# Two-step condensation in a lattice tube: trap frequencies from populations

## Problem and data

One isolated tube of a 2D optical lattice holds $N$ = 1000 Na-23 atoms in one spin state. We model them as a grand canonical ideal Bose gas in a harmonic trap with $\omega_z\ll\omega_\perp$. Counted from the ground state, the levels are

$$\varepsilon=\hbar\omega_\perp(n_x+n_y)+\hbar\omega_z m,\qquad n_x,n_y,m=0,1,2,\dots$$

The states with $n_x=n_y=0$ form the lowest transverse band. The following data were made for this exercise; their standard errors are independent.

| Quantity | Value |
|---|---|
| Temperature $T$ | 450 ± 15 nK |
| Ground-state population $N_0$ | 16 ± 2 |
| Lowest-band population $N_B$, including $N_0$ | 670 ± 20 |
| Transversely excited population $N_\perp=N-N_B$ | 330 ± 15 |

Find both trap frequencies with their errors, and decide whether the gas condenses in two steps.

## Populations

Write $t=kT/\hbar\omega_z$, $x=\hbar\omega_\perp/kT$ and $\xi=e^{\mu/kT}$. A state holds $\bar n=1/(\xi^{-1}e^{\varepsilon/kT}-1)$ atoms, so $N_0=\xi/(1-\xi)$. For $t\gg1$ and $N_0\ll t$, the Euler–Maclaurin formula replaces the sum over $m$ by its integral plus half its first term:

$$N_B=t\ln(1+N_0)+\tfrac12N_0.\tag{1}$$

For the other bands, expand $\bar n=\sum_{j\ge1}\xi^je^{-j\varepsilon/kT}$, sum over $n_x,n_y$ and integrate over $m$:

$$N_\perp=t\,S(x,\xi),\qquad S=\sum_{j\ge1}\frac{\xi^j}{j}\left[\frac1{(1-e^{-jx})^2}-1\right].\tag{2}$$

## The two steps

**Transverse saturation.** Since $S$ grows with $\xi<1$, the excited bands hold at most $tS(x,1)$ atoms. For $x\ll1$ this capacity is $\zeta(3)t/x^2$, which equals $N$ at

$$kT_{3D}=\hbar(\omega_\perp^2\omega_z)^{1/3}\,[N/\zeta(3)]^{1/3}.$$

Below $T_{3D}$ the surplus enters the lowest band:

$$N_B=N\left[1-(T/T_{3D})^3\right].\tag{3}$$

A surplus of order $N$ makes $N_B/t\gg1$, so (1) gives $N_0\gg1$ and $\xi\approx1$, as saturation requires.

**Heat capacity.** Differentiating $\sum\varepsilon\bar n$ at fixed $N$ gives

$$\frac Ck=A_2-\frac{A_1^2}{A_0},\qquad A_l=\sum_{\rm states}\left(\frac{\varepsilon}{kT}\right)^l\bar n(1+\bar n),\tag{4}$$

where the second term comes from the change of $\xi$. For $x\ll1$, just above $T_{3D}$, integration gives $A_0=N\zeta(2)/\zeta(3)$ and $A_1=3N$. Below $T_{3D}$, $\xi$ is pinned and that term drops out. On cooling, $C/Nk$ therefore jumps up by $9\zeta(3)/\zeta(2)$ = 6.58.

**Ground-state filling.** By (1), $N_0$ stays far below $t$ until $N_B/t$ approaches $\ln t$. There the band's levels $m\ge1$ approach their capacity $\sum_{m\ge1}(e^{m/t}-1)^{-1}\simeq t(\ln t+\gamma)$, with $\gamma$ Euler's constant. It equals $N$ at

$$kT_{1D}=\hbar\omega_zt_1,\qquad t_1(\ln t_1+\gamma)=N.$$

To leading order in $\ln N$, $t_1\simeq N/\ln(2N)$, here 132; we use the root, $t_1$ = 174. With $r=T_{1D}/T_{3D}$, the small-$x$ limit (3) gives a transversely excited fraction $r^3$ at $T_{1D}$. The full sum (2) bounds the excited fraction there by $f=t_1S(\hbar\omega_\perp/kT_{1D},1)/N$. If $f\ll1$ (here 0.14) and $x\lesssim1$ at $T_{3D}$ (here 0.67), condensation takes two steps: the band fills below $T_{3D}$, and the ground state follows near $T_{1D}$.

## Inversion

The unknowns follow one after another.

1. The ground-state population gives $\xi=N_0/(1+N_0)$ = 0.941.
2. Equation (1) gives $t=(N_B-N_0/2)/\ln(1+N_0)$ = 234, so $\omega_z/2\pi$ = 40.1 Hz.
3. Equation (2) requires $S=N_\perp/t$ = 1.41. As $S$ falls monotonically from infinity to zero with $x$, the root is unique: $x$ = 1.06, so $\omega_\perp/2\pi$ = 9.98 kHz.

With these parameters, the discrete sums over $m$ return $N_B$ = 670.1 and $N_\perp$ = 330.8. Equations (1) and (2) thus reproduce each sum to less than a tenth of that population's error.

## Error propagation

Let $\delta y=dy/y$ and work to first order. Differentiating (1) gives

$$\delta t=\frac{N_B\,\delta N_B-N_0\left[\tfrac12+t/(1+N_0)\right]\delta N_0}{t\ln(1+N_0)}.$$

Define $p=\partial\ln S/\partial\ln\xi$ = 1.14 and $s=-\partial\ln S/\partial\ln x$ = 2.06. With $\delta\xi=\delta N_0/(1+N_0)$, equation (2) gives

$$\delta x=\frac1s\left[\delta t+\frac{p\,\delta N_0}{1+N_0}-\delta N_\perp\right].$$

Then $\delta\omega_z=\delta T-\delta t$ and $\delta\omega_\perp=\delta T+\delta x$. Using $N\delta N=N_B\delta N_B+N_\perp\delta N_\perp$,

$$\delta T_{3D}=\frac{2\delta\omega_\perp+\delta\omega_z+\delta N}{3},\qquad \delta T_{1D}=\delta\omega_z+\frac{\delta N}{1+t_1/N},$$

and $\delta r=\delta T_{1D}-\delta T_{3D}$. The table lists the coefficient of each datum's relative change. Multiplying each by that datum's relative error and adding in quadrature gives the result's relative error.

| Result | $\delta T$ | $\delta N_0$ | $\delta N_B$ | $\delta N_\perp$ | Value |
|---|---|---|---|---|---|
| $\omega_z/2\pi$ | 1 | 0.34 | -1.01 | 0 | 40.1 ± 2.5 Hz |
| $\omega_\perp/2\pi$ | 1 | -0.13 | 0.49 | -0.49 | 9.98 ± 0.46 kHz |
| $T_{3D}$ | 1 | 0.03 | 0.21 | -0.21 | 716 ± 25 nK |
| $T_{1D}$ | 1 | 0.34 | -0.44 | 0.28 | 336 ± 19 nK |
| $r$ | 0 | 0.32 | -0.66 | 0.49 | 0.469 ± 0.023 |

The thermometer error cancels in $r$, and $N_0$ supplies 64% of its variance.

## Conclusion for the model tube

At $T_{1D}$ the excited bands can hold a fraction $f$ = 0.14 of the atoms. This exceeds the small-$x$ estimate $r^3$ = 0.103 ± 0.015 but is still small, so the gas condenses in two steps, and the data fall between them. At the measured temperature the excited bands are at 93% of their capacity, the lowest band holds 67% of the atoms, and the ground state holds 1.6%. At $T_{1D}/2$, the two capacities together leave about 550 atoms for the ground state.

Because $x$ is of order one, the limit (3) gives $N_B$ = 752, more than three standard errors above the datum; the inversion therefore needs the full sum (2).

A wide temperature gap separates the onsets of the two surpluses, plotted as fractions of $N$ = 1000 against $T$ at the trap frequencies found above. The lowest band's surplus, $1-tS(x,1)/N$, appears below $T_{3D}$; the ground state's, which is what remains once the capacity of the band's levels $m\ge1$ is also subtracted, appears only below $T_{1D}$. At 450 nK the datum $N_B/N$ lies well below the limit (3) and slightly above the band's surplus, because the excited bands are not quite saturated.

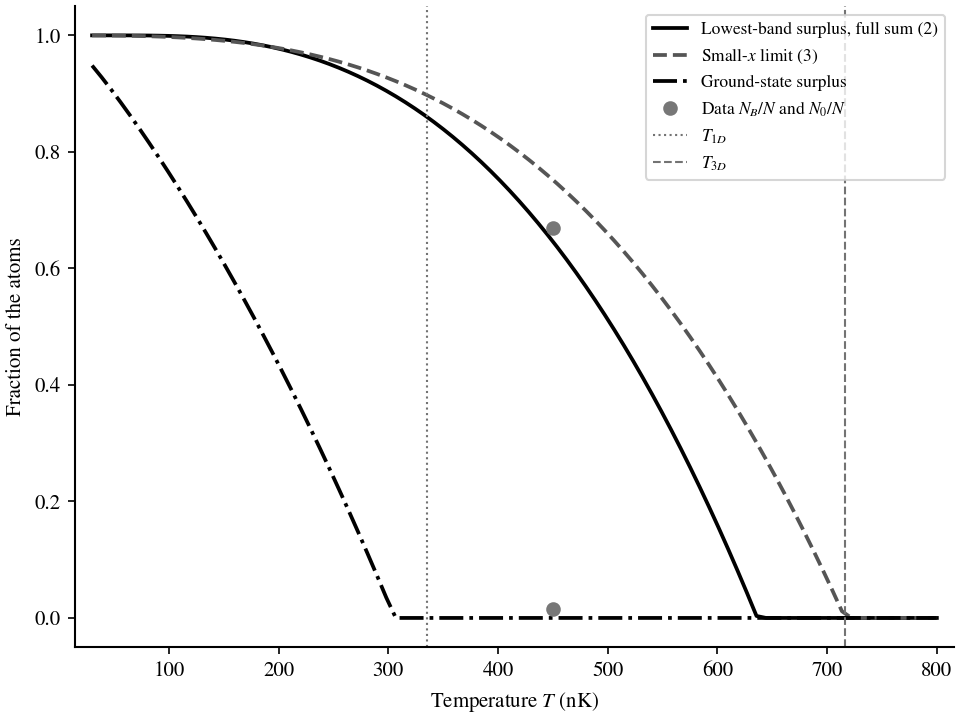

With $\xi$ fixed by (1) and (2), equation (4) gives $C/Nk$ = 3.59 at 450 nK, 3.88 at 550 nK and 3.43 at $T_{3D}$. The jump is thus rounded into a maximum between 450 nK and $T_{3D}$. Throughout that interval the ground state holds at most 16 atoms, so the maximum belongs to the transverse step.